A ferroelectric is tetragonal (T, polarization $P$ along [001]) on one side of a composition boundary and rhombohedral (R, along [111]) on the other. Why does T give way? Either it softens, losing its resistance to rotation of $P$, or it stays stiff and R merely overtakes it in energy. What measurement separates the two?

Turn $P$ from [001] toward [111] by an angle $\theta$, at fixed magnitude, and let $s=\sin^2\theta$. With $n_i$ the direction cosines, cubic symmetry allows, up to sixth order, the anisotropy energy

$$F=P^4(K+GP^2)\,g+HP^6h,$$

where $g=\sum_{i<j}n_i^2n_j^2=s-\tfrac34s^2$ and $h=n_1^2n_2^2n_3^2=\tfrac14s^2(1-s)$. $K$ is the quartic anisotropy; $G$ and $H$ are of sixth order.

At the boundary, $F$ must vanish at R ($s=\tfrac23$) as it does at T. This fixes $K+GP^2=-HP^2/9$, and

$$F=-\tfrac14HP^6\,s\left(s-\tfrac23\right)^2.$$

$G$ has dropped out: the sign of $H$ decides.

**Softening** ($H=0$): $F$ is zero along the whole path. The transverse susceptibility $\chi_\perp$ of T diverges there.

**Overtaking** ($H<0$): a barrier $W=8|H|P^6/729$ stands at $s=\tfrac29$, or $\theta\approx28^\circ$. For small angles $F\approx|H|P^6\theta^2/9$, so $\chi_\perp=9/(2\varepsilon_0|H|P^4)$ is finite, with $\varepsilon_0$ the vacuum permittivity. Multiplying removes the unknown $H$:

$$W\chi_\perp=\frac{4P^2}{81\,\varepsilon_0}.$$

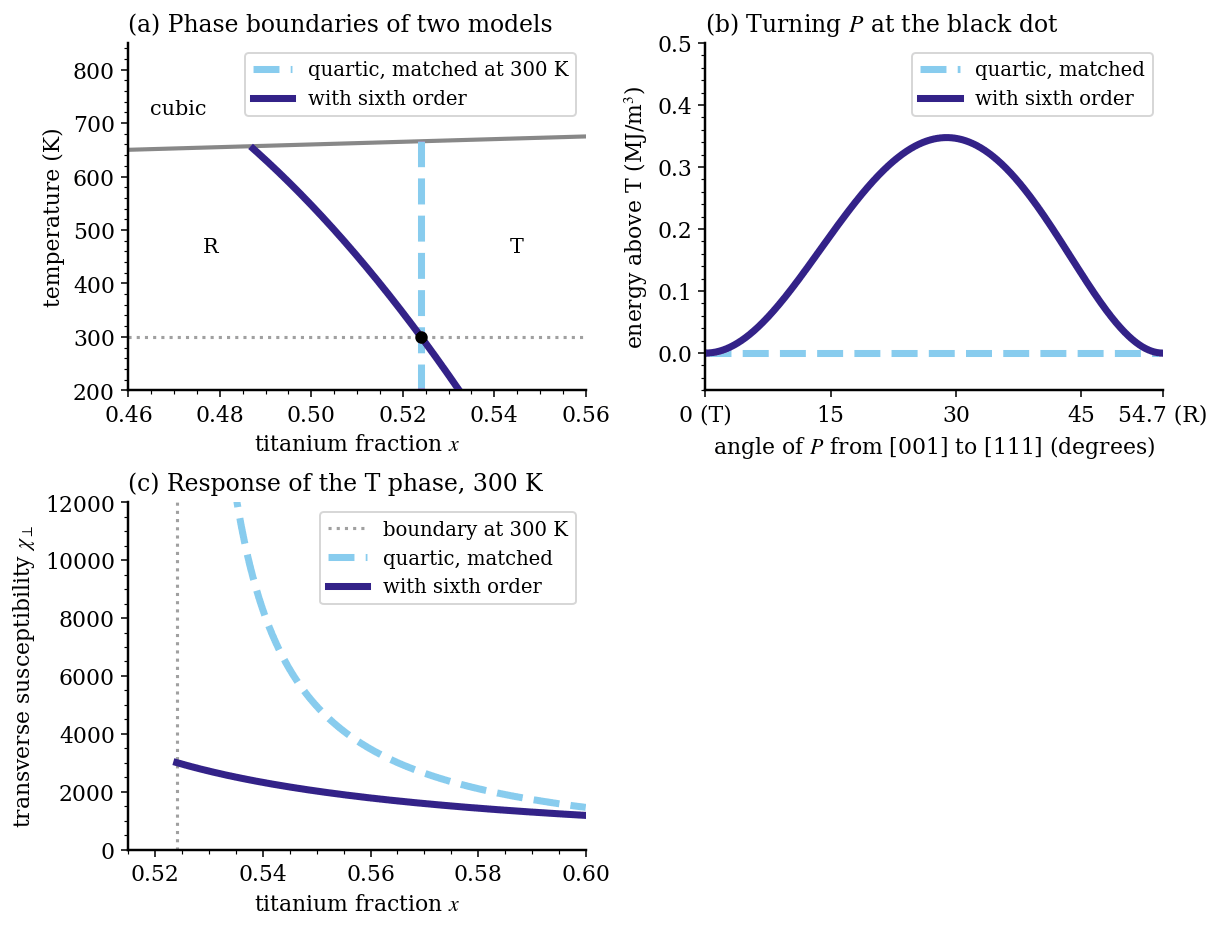

The curves come from a mean-field Landau model with rough parameters for lead zirconate titanate, not a fit. The dashed quartic model softens; the solid one has $H<0$. Both share the boundary at 300 K, the black dot in (a).

There $P=0.441\ \mathrm{C/m^2}$ in the T phase of the solid model, so the product should be $1.08\times10^3\ \mathrm{MJ/m^3}$. In (c), the solid curve meets the dotted line at $\chi_\perp\approx3000$, which predicts $W\approx0.36\ \mathrm{MJ/m^3}$. Compare the summit in (b), both its height and its angle. The small mismatch is the price of holding $P$ fixed; the plotted energy lets its magnitude relax.

**The measurement.** Take single-domain T crystals at several titanium fractions $x$, keep them at 300 K, and measure $\chi_\perp$. Plot $1/\chi_\perp$ against $x$ and extrapolate to zero.

Two points on the dashed curve show the method: about 8300 at $x=0.54$ and 3500 at $x=0.56$. Their reciprocals, $1.20\times10^{-4}$ and $2.86\times10^{-4}$, extrapolate to zero near $x=0.526$, almost on the boundary. Repeat this with the solid curve: the zero falls well inside the R region, because T is still stiff against rotation when R overtakes it in energy.

So an intercept at the independently located boundary supports softening, and one clearly on its R side supports overtaking. The test assumes that T and R meet directly; the monoclinic phase reported near the real boundary is outside this model and would need its own analysis.